# Appendix: Validity of the minimum-image convention and the choice of cell

**Conventions.** A periodic system is built from a cell with right-handed edge vectors $\mathbf a_1,\mathbf a_2,\mathbf a_3$ and volume $V=\mathbf a_1\cdot(\mathbf a_2\times\mathbf a_3)>0$. Its lattice $\Lambda$ consists of the translations $\mathbf T=\sum_i l_i\mathbf a_i$ with integer $l_i$, and $d$ is the length of the shortest non-zero $\mathbf T$. Any three vectors that generate $\Lambda$ form a basis. Throughout, $(i,j,k)$ is a cyclic permutation of $(1,2,3)$. The dual vectors, defined without a factor $2\pi$, are

$$\mathbf b_i=\frac{\mathbf a_j\times\mathbf a_k}{V}.$$

The scalar product of $\mathbf b_i$ is 1 with $\mathbf a_i$ and 0 with the other two edges, so a vector $\mathbf r=\sum_i s_i\mathbf a_i$ has the fractional coordinates $s_i=\mathbf b_i\cdot\mathbf r$.

The images of a pair separation $\mathbf r$ are the vectors $\mathbf r+\mathbf T$, and a minimum image is one of least length. The particles interact through a pair potential $\varphi(r)$ that vanishes for $r>r_c$; "within the cutoff" means $r\le r_c$. The minimum-image convention replaces the sum of $\varphi$ over all images of a pair by the term of one minimum image.

## Problem 1. Uniqueness of the interacting image

(a) Show that every separation has at most one image within the cutoff if and only if

$$r_c<\frac d2 . \tag{1}$$

(b) Describe the set $W$ of all minimum images. Find its volume and the largest sphere about the origin that it contains.

**Solution.** (a) Two different images $\mathbf r'$ and $\mathbf r''$ differ by a non-zero lattice vector. The triangle inequality gives

$$|\mathbf r''|\ge d-|\mathbf r'| . \tag{2}$$

If $|\mathbf r'|\le r_c<d/2$, then $|\mathbf r''|>d/2>r_c$. An image within the cutoff is therefore the unique minimum image, and all other images contribute zero. The images of a particle itself lie at distances of at least $d$ and contribute zero as well. Under condition (1) the convention reproduces the full periodic sum.

Conversely, let $r_c\ge d/2$ and let $\mathbf T_0$ be a shortest lattice vector. The vectors $\mathbf T_0/2$ and $-\mathbf T_0/2$ are images of each other, and both lie within the cutoff.

(b) A vector is a minimum image if $|\mathbf r|\le|\mathbf r-\mathbf T|$ for all $\mathbf T$. Squaring gives

$$\mathbf r\cdot\mathbf T\le\tfrac12|\mathbf T|^2\qquad\text{for all }\mathbf T\in\Lambda . \tag{3}$$

These inequalities define the Wigner–Seitz cell $W$. Every point of space has a nearest lattice point, so the translates of $W$ fill space, and they overlap on their boundaries alone. There is one translate per lattice point, so $W$ has volume $V$. The plane belonging to $\mathbf T$ lies at the distance $|\mathbf T|/2$ from the origin, and the inscribed sphere has radius $d/2$. Condition (1) thus says that the cutoff sphere lies in the interior of $W$.

## Problem 2. The range of rounding

Rounding the fractional coordinates maps a separation to

$$\mathcal R(\mathbf r)=\mathbf r-\sum_i\left\lfloor s_i+\tfrac12\right\rfloor\mathbf a_i , \tag{4}$$

where $\lfloor\cdot\rfloor$ is the floor function. Let $w_i$ be the perpendicular distance between the two cell faces spanned by $\mathbf a_j$ and $\mathbf a_k$, and let $w=\min_i w_i$.

(a) Show that rounding returns any image shorter than $w/2$. (b) Show that $w\le d$. (c) Show that rounding misses some minimum image of each length between $w/2$ and $d/2$, and find the effect on the pair sum.

**Solution.** (a) Adding a lattice vector changes each $s_i$ by an integer, which (4) removes again. Hence $\mathcal R$ has the same value for all images of a separation. That value is the one image in the centred parallelepiped

$$P:\quad -\tfrac12\le s_i<\tfrac12\qquad(i=1,2,3).$$

The faces $s_i=\pm\frac12$ are planes with normal $\mathbf b_i$, and their distance is

$$w_i=\frac1{|\mathbf b_i|}=\frac{V}{|\mathbf a_j\times\mathbf a_k|}. \tag{5}$$

By the Cauchy–Schwarz inequality,

$$|s_i|\le\frac{|\mathbf r|}{w_i}. \tag{6}$$

An image shorter than $w/2$ has $|s_i|<\frac12$ for all $i$. It lies in $P$ and is the one returned. Rounding therefore finds every image within the cutoff when

$$r_c<\frac w2 . \tag{7}$$

(b) A shortest lattice vector has integer fractional coordinates, at least one of which is non-zero. For that coordinate (6) gives $1\le d/w_i$, so $w\le w_i\le d$. Condition (7) implies condition (1).

(c) Suppose $w<d$ and choose a length $r$ with $w/2<r<d/2$. Take the index $i$ for which $w_i=w$ and set $\mathbf r=r\,\mathbf b_i/|\mathbf b_i|$. By (2) this vector is the unique minimum image. Its coordinate $s_i=r/w$ exceeds $\frac12$, so rounding replaces it by another image.

If $r\le r_c<d/2$, inequality (2) places the returned image beyond the cutoff. The pair is then dropped from the sum, although it interacts. For $w/2<r_c<d/2$ the convention is valid, but rounding does not implement it for all separations.

## Problem 3. Change of basis and a sufficient search

(a) Show that $w$ depends on the basis, and find an upper bound on it that depends on the lattice alone. (b) Find a finite set of candidates that contains the interacting image whenever there is one.

**Solution.** (a) The length $d$ and the cell $W$ are defined by $\Lambda$ without reference to a basis. For the widths, consider the simple cubic lattice of spacing $L$ with the basis

$$\mathbf a_1=L(1,0,0),\qquad \mathbf a_2=L(q,1,0),\qquad \mathbf a_3=L(0,0,1),$$

where $q$ is an integer. Here $\mathbf b_1=(1,-q,0)/L$, while $\mathbf b_2$ and $\mathbf b_3$ have length $1/L$. Thus $w=L/\sqrt{1+q^2}$, which tends to zero with growing $|q|$ at fixed $d=L$ and $V=L^3$.

The $\mathbf b_i$ generate the dual lattice, the set of vectors whose scalar product with every $\mathbf T$ is an integer. This set does not depend on the basis. If $d^*$ is the length of its shortest non-zero vector, then $|\mathbf b_i|\ge d^*$, and every basis obeys

$$w\le\frac1{d^*}. \tag{8}$$

(b) Write an image within the cutoff as $\mathcal R(\mathbf r)+\sum_i l_i\mathbf a_i$. Its fractional coordinates are at most $r_c/w_i$ in magnitude by (6), and those of $\mathcal R(\mathbf r)$ are at most $\frac12$. Their differences satisfy

$$|l_i|\le\frac{r_c}{w_i}+\frac12 . \tag{9}$$

For $r_c<3w/2$ the right side is below 2, so each $l_i$ is $-1$, $0$ or $1$. If (1) holds as well, rounding and then taking the shortest of these $3^3$ candidates reproduces the full periodic sum.

## Problem 4. Cube, truncated octahedron and rhombic dodecahedron

For the simple cubic (sc), body-centred cubic (bcc) and face-centred cubic (fcc) lattices with conventional cube edge $L$, find $V$, $d$, the largest possible $w$ and the shape of $W$. Compare the volumes at fixed $d$ and at fixed $w$.

**Solution.** In each case $\mathbf a_2,\mathbf a_3$ and $\mathbf b_2,\mathbf b_3$ follow from $\mathbf a_1$ and $\mathbf b_1$ by cyclic shifts of the Cartesian components. A polyhedron defined by a subset of the inequalities (3) contains $W$. If its volume is $V$, it coincides with $W$.

*Simple cubic.* With $\mathbf a_1=L(1,0,0)$ one has $V=L^3$ and $d=w=L$, and $W$ is the cube of edge $L$.

*Body-centred cubic.* Take

$$\mathbf a_1=\tfrac L2(-1,1,1),\qquad \mathbf b_1=\tfrac1L(0,1,1).$$

The lattice consists of $L/2$ times the integer triples whose entries have equal parity. Hence

$$V=\frac{L^3}2,\qquad d=\frac{\sqrt3}{2}L,\qquad w=\frac L{\sqrt2}.$$

The eight shortest vectors give the octahedron $|x|+|y|+|z|\le3L/4$, of volume $9L^3/16$. The six vectors of length $L$ give $|x|,|y|,|z|\le L/2$ and cut off six pyramids of height $L/4$ and base area $L^2/8$, each of volume $L^3/96$. The remaining volume is $9L^3/16-L^3/16=V$, so $W$ is this truncated octahedron.

*Face-centred cubic.* Take

$$\mathbf a_1=\tfrac L2(0,1,1),\qquad \mathbf b_1=\tfrac1L(-1,1,1).$$

The three edges have equal lengths and mutual angles $\pi/3$, so $P$ is a rhombohedron. The lattice consists of $L/2$ times the integer triples with even sum. Hence

$$V=\frac{L^3}4,\qquad d=\frac L{\sqrt2},\qquad w=\frac L{\sqrt3}. \tag{10}$$

The twelve shortest vectors give $|x|+|y|\le L/2$ and its two cyclic counterparts. This body is a cube of edge $L/2$ with a pyramid of height $L/4$ on each face. Its volume is $L^3/8+6L^3/48=V$, so $W$ is this rhombic dodecahedron. The rhombohedron and the dodecahedron are two cells of the same periodic system.

The dual of the bcc lattice is an fcc lattice and conversely, and the sc lattice has an sc dual. In all three cases the $\mathbf b_i$ above are shortest dual vectors. The bound (8) is attained, and no other basis has a larger $w$. Eliminating $L$ gives the following ratios.

| Lattice | Cell $W$ | $V/d^3$ | $w/d$ | $V/w^3$ |
|---|---|---|---|---|
| sc | cube | 1 | 1 | 1 |
| bcc | truncated octahedron | $4/(3\sqrt3)$ = 0.770 | $\sqrt{2/3}$ = 0.816 | $\sqrt2$ = 1.41 |
| fcc | rhombic dodecahedron | $1/\sqrt2$ = 0.707 | $\sqrt{2/3}$ = 0.816 | $3\sqrt3/4$ = 1.30 |

At fixed number density the particle number is proportional to $V$. At equal $d$, the truncated octahedron holds 23.0 % fewer particles than the cube, and the rhombic dodecahedron 29.3 % fewer. At equal $w$, both hold more than the cube.

## Problem 5. The optimal cells

Prove that every three-dimensional lattice, in any basis, satisfies

$$V\ge\frac{d^3}{\sqrt2}\qquad\text{and}\qquad V\ge w^3 . \tag{11}$$

Deduce the best cell under condition (1) and under condition (7).

**Solution.** For the first inequality the basis may be chosen freely, since $V$ and $d$ do not depend on it. Put $g_i=|\mathbf a_i|^2$ and choose a basis that minimises $g_1+g_2+g_3$. One exists because a bounded region contains finitely many lattice vectors.

Reversing one edge changes the signs of two of the three products $\mathbf a_j\cdot\mathbf a_k$ and leaves $V^2$ unchanged. The products can therefore be given a common sign $\sigma=\pm1$, so that $\mathbf a_j\cdot\mathbf a_k=\sigma p_i$ with $p_i\ge0$. The Gram determinant is

$$V^2=G+2\sigma\Pi-S,$$

with $G=g_1g_2g_3$, $\Pi=p_1p_2p_3$ and $S=\sum_i g_ip_i^2$.

Replacing $\mathbf a_k$ by $\mathbf a_k-\sigma\mathbf a_j$, or $\mathbf a_j$ by $\mathbf a_j-\sigma\mathbf a_k$, gives another basis and cannot lower the sum of the squared lengths. Hence

$$u_i=g_j-2p_i\ge0,\qquad v_i=g_k-2p_i\ge0 .$$

For $\sigma=-1$, replacing $\mathbf a_i$ by $\mathbf a_1+\mathbf a_2+\mathbf a_3$ gives in the same way

$$t_i=g_j+g_k-2(p_1+p_2+p_3)\ge0 .$$

Multiplying out verifies the two identities

$$E_1=\sum_i p_i\,(g_iu_i+v_jv_k)+v_1v_2v_3=G+4\Pi-2S,$$

$$E_2=2\sum_i g_ip_it_i+u_1u_2u_3+v_1v_2v_3=2G-16\Pi-4S .$$

For $\sigma=+1$, one has $V^2-G/2=E_1/2$, a sum of non-negative terms. For $\sigma=-1$, one has $V^2-G/2=(E_1+E_2)/6$, again a sum of non-negative terms. In both cases $V^2\ge G/2\ge d^6/2$, because each $g_i\ge d^2$. The fcc lattice attains equality by (10).

For the second inequality, the dual vectors span the volume $1/V$. By Hadamard's inequality this is at most the product of their lengths, with equality for orthogonal vectors alone. With (5),

$$V\ge w_1w_2w_3\ge w^3 ,$$

and equality throughout requires a cube.

Condition (1) thus demands $V>4\sqrt2\,r_c^3$, a limit approached by the rhombic dodecahedron. Condition (7) demands $V>8r_c^3$, a limit approached by the cube. To gain the smaller volume of the dodecahedron or the truncated octahedron, rounding must be supplemented. With the bases of Problem 4, the search (9) with $3^3$ candidates suffices for both under condition (1), since $d/2=\sqrt{3/8}\,w<3w/2$.

## Problem 6. Pairs lost in the rhombohedral cell

Let the separations be distributed uniformly over the cell of the fcc lattice, with the basis of Problem 4. For $w/2<r_c<d/2$, find the fraction $f$ of the interacting pairs that rounding drops.

**Solution.** The minimum images are uniform over $W$, which contains the cutoff sphere. So $f$ is the fraction of this sphere that lies outside $P$. Each of the six faces, at the distance $w/2$ from the centre, cuts off a cap.

Caps on opposite faces are disjoint. A point common to two other caps would satisfy $|(\mathbf b_i\pm\mathbf b_j)\cdot\mathbf r|\ge1$ for one of the signs. Since $|\mathbf b_i+\mathbf b_j|=2/L$ and $|\mathbf b_i-\mathbf b_j|=2\sqrt2/L$, this requires $r\ge L/(2\sqrt2)=d/2$. The caps therefore do not overlap. With $\xi=w/(2r_c)$,

$$f=\frac{6}{\tfrac43\pi r_c^3}\int_{\xi r_c}^{r_c}\pi\,(r_c^2-z^2)\,dz=\tfrac32(1-\xi)^2(2+\xi). \tag{12}$$

The fraction rises from zero at $r_c=w/2$. As $r_c\to d/2$, $\xi$ tends to $\sqrt{2/3}$ and $f$ tends to $3-\frac72\sqrt{2/3}$, or 14.2 %.

## Problem 7. A 4×4×4 primitive supercell of fcc aluminium

The primitive rhombohedral cell of fcc aluminium, with one atom and cubic lattice parameter $a_0$, is repeated $n=4$ times along each edge. For numerical values take a model crystal with an assumed $a_0$ = 4.0 Å and an assumed cutoff $r_c$ = 5.2 Å. Lengths in ångström and results that depend on the cutoff belong to this model.

(a) Find the two bounds on the cutoff. (b) Count the interacting neighbours of an atom in the perfect crystal, and those that rounding finds. (c) Decide whether small random displacements remove the discrepancy. (d) Find ways to obtain the full sum.

**Solution.** (a) The supercell translations form an fcc lattice with $L=na_0$, and the cell holds $n^3$ = 64 atoms. Its Wigner–Seitz cell is the rhombic dodecahedron, which has the least volume for its $d$. From (10), $V=16a_0^3$ and

$$\frac d2=\sqrt2\,a_0,\qquad \frac w2=\frac{2a_0}{\sqrt3}.$$

In the model, $d/2$ = 5.66 Å and $w/2$ = 4.62 Å. The cutoff lies between them: condition (1) holds and condition (7) does not.

(b) The vectors from one atom to the others have fractional coordinates $s_i=m_i/4$ with integer $m_i$. Their lengths are

$$r_Q=a_0\sqrt{Q/2},\qquad Q=m_1^2+m_2^2+m_3^2+m_1m_2+m_2m_3+m_3m_1 .$$

By (6), $|m_i|\le\sqrt{3Q/2}$, so the shells with $Q\le4$ have $|m_i|\le2$. Running through these triples gives the table, in which each triple stands for its permutations and their negatives.

| $Q$ | $(m_1,m_2,m_3)$ | Vectors | $r_Q$ in Å | Position |
|---|---|---|---|---|
| 1 | $(1,0,0)$, $(1,-1,0)$ | 12 | 2.83 | below $w/2$ |
| 2 | $(1,1,-1)$ | 6 | 4 | below $w/2$ |
| 3 | $(1,1,0)$, $(2,-1,0)$, $(2,-1,-1)$ | 24 | 4.90 | between $w/2$ and $d/2$ |
| 4 | $(2,0,0)$, $(2,-2,0)$ | 12 | 5.66 | at $d/2$ |

The last column does not depend on $a_0$. In the fourth shell, opposite vectors differ by a supercell translation and are two images of one atom. A cutoff that includes this shell violates (1).

The model cutoff includes the first three shells, or 42 neighbours. Rounding returns the first two shells in full. In the third shell, the 6 vectors of type $(1,1,0)$ lie inside $P$. The other 18 have one coordinate $s_i=\pm\frac12$ and lie on its faces. Rule (4) keeps the 9 with $s_i=-\frac12$ and moves the 9 with $s_i=+\frac12$ to the opposite face:

$$(2,-1,0)\to(-2,-1,0),\qquad (2,-1,-1)\to(-2,-1,-1).$$

The returned vectors have $Q=7$ and $Q=11$, with lengths of 7.48 Å and 9.38 Å, both beyond the cutoff. Rounding finds 33 neighbours and loses 21.4 % of the total. Formula (12) gives 5.41 % for uniformly distributed separations at the same cutoff.

The plot below shows the fraction of the interacting pairs that rounding drops as the cutoff grows towards $d/2$ = 5.66 Å, at fixed $n=4$ and $a_0$ = 4.0 Å. For uniformly distributed separations it follows (12), rising smoothly from zero at $w/2$ towards 14.2 %. In the perfect crystal it remains zero until the cutoff reaches the third shell at 4.90 Å, where it jumps to 21.4 %.

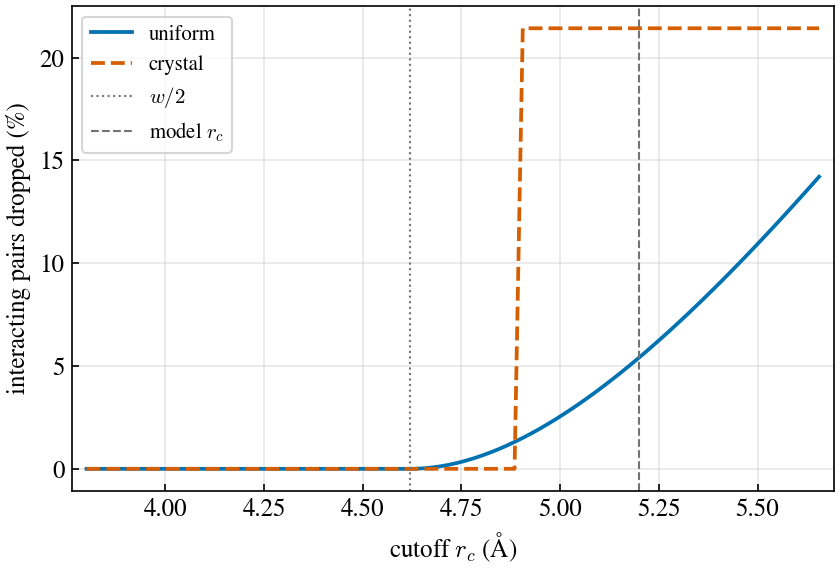

With the energy defined as half the sum over ordered pairs, the energy per atom is

$$6\varphi(r_1)+3\varphi(r_2)+12\varphi(r_3),$$

and rounding changes it by $-\frac92\varphi(r_3)$.

(c) Displace the atoms independently, with one common probability density, by less than

$$\delta=\tfrac12\min\left(r_c-r_3,\;r_4-r_c,\;w/4\right),$$

which is 0.151 Å in the model. Each separation changes by less than $2\delta$. No pair crosses the cutoff, and no coordinate with $|s_i|\le\frac14$ reaches a face of $P$.

The difference of two such displacements has a density symmetric under inversion. Each of the 18 vectors on a face therefore moves out of $P$ with probability $\frac12$. The mean number of lost neighbours remains 9, or $\frac38$ of the third shell.

(d) The first way keeps the cell of 64 atoms and adds the search (9). Since $r_c<3w/2$, the $3^3$ candidates contain all 42 neighbours.

The second way keeps plain rounding and enlarges the rhombohedral cell until (7) holds. This requires $n>2\sqrt3\,r_c/a_0$ = 4.50, hence $n$ = 5 and 125 atoms.

The third way uses a cube of $n_c^3$ conventional cells with four atoms each, for which $d=w=n_ca_0$. Condition (7) requires $n_c>2r_c/a_0$ = 2.60, hence $n_c$ = 3 and 108 atoms.

The 4×4×4 primitive supercell thus supports plain rounding for $r_c<2a_0/\sqrt3$, which covers two neighbour shells, and the minimum-image convention with the search (9) for $r_c<\sqrt2\,a_0$, which covers three.